# An excited-state lifetime from four edges

A weak probe beam is tuned across an absorption line of a model atom at rest. A second, resonant control beam, whose coupling strength is the energy $\Omega$, links the same excited state to another lower state. If the coherence between the two lower states is undamped, the control leaves the Lorentzian formula of the line intact but replaces the probe detuning $\Delta$ by $u$, the vertical axis below. Absorption peaks where a curve crosses $u=0$ and exceeds half its peak inside the grey band. The thick bars mark the detunings where this happens.

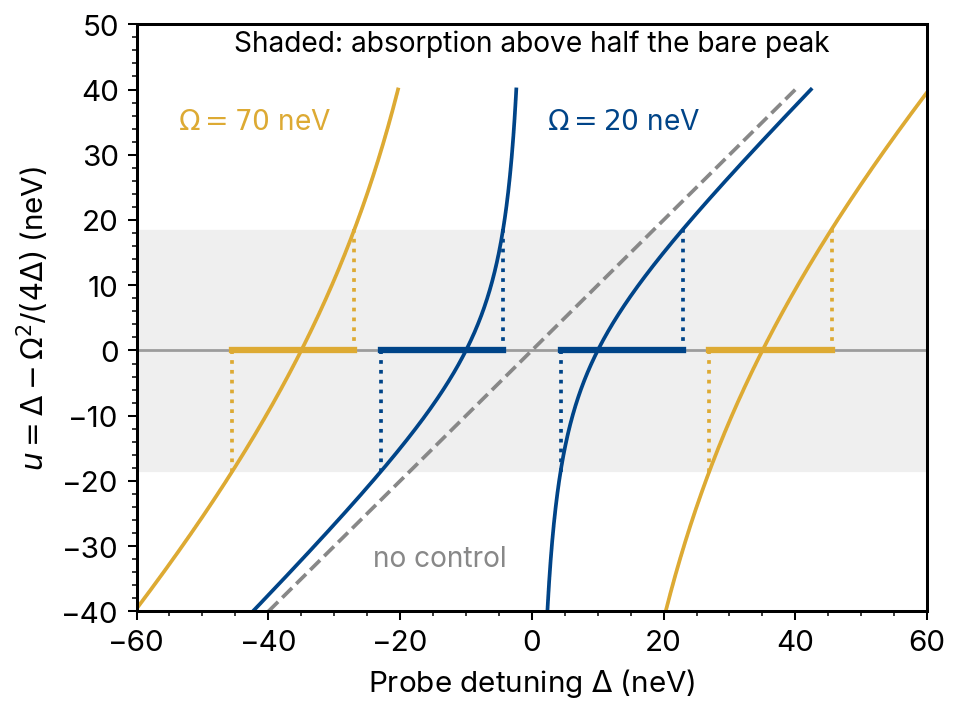

## Reading the right-hand bars

Follow the dotted lines to the horizontal line at zero. The eye can place them to about 1 neV. The left half is a mirror image.

| Control | Inner edge (neV) | Outer edge (neV) | Length (neV) | Midpoint (neV) |
|---|---:|---:|---:|---:|
| Blue | 4 | 23 | 19 | 13.5 |
| Yellow | 27 | 45 | 18 | 36 |

Within the reading error, the lengths agree, although the yellow control is 3.5 times stronger. The control moves the absorption peaks without changing their full width at half maximum.

The agreement is exact in this model. Call the inner edge $a$, the outer edge $b$ and the half-height of the grey band $\gamma$. The edges satisfy $ab=\Omega^2/4$, which the blue row confirms roughly: $4\times23=92$, against 100. At the outer edge, $u=b-\Omega^2/(4b)=\gamma$. The subtracted term is just $a$, so $b-a=\gamma$ for any $\Omega$.

The shape does change. Compare each midpoint with the place where the curve crosses zero: the blue peak sits much further off-centre in its bar than the yellow one. Its inner flank is the steeper, because the blue curve rises sharply there.

## From length to lifetime

Now find where the dashed line, the atom without control, enters and leaves the band. The horizontal distance between those points is the bare linewidth $\Gamma$, and it should be twice the length of any bar.

In this atom the excited state loses coherence only by emitting light, so $\Gamma$ also fixes its mean lifetime:

$$\tau=\frac{\hbar}{\Gamma},\qquad \hbar\approx658\ \text{neV ns}.$$

The average bar length, 18.5 neV, gives $\Gamma\approx37$ neV and

$$\tau\approx\frac{658}{37}\ \text{ns}\approx18\ \text{ns}.$$

An error of 1 neV in the bar length shifts this by about 1 ns. A time has thus been read from a plot with energy on both axes, and either control strength would have served. In a real gas, collisions or atomic motion can add to the width, and the same arithmetic would then give too short a lifetime.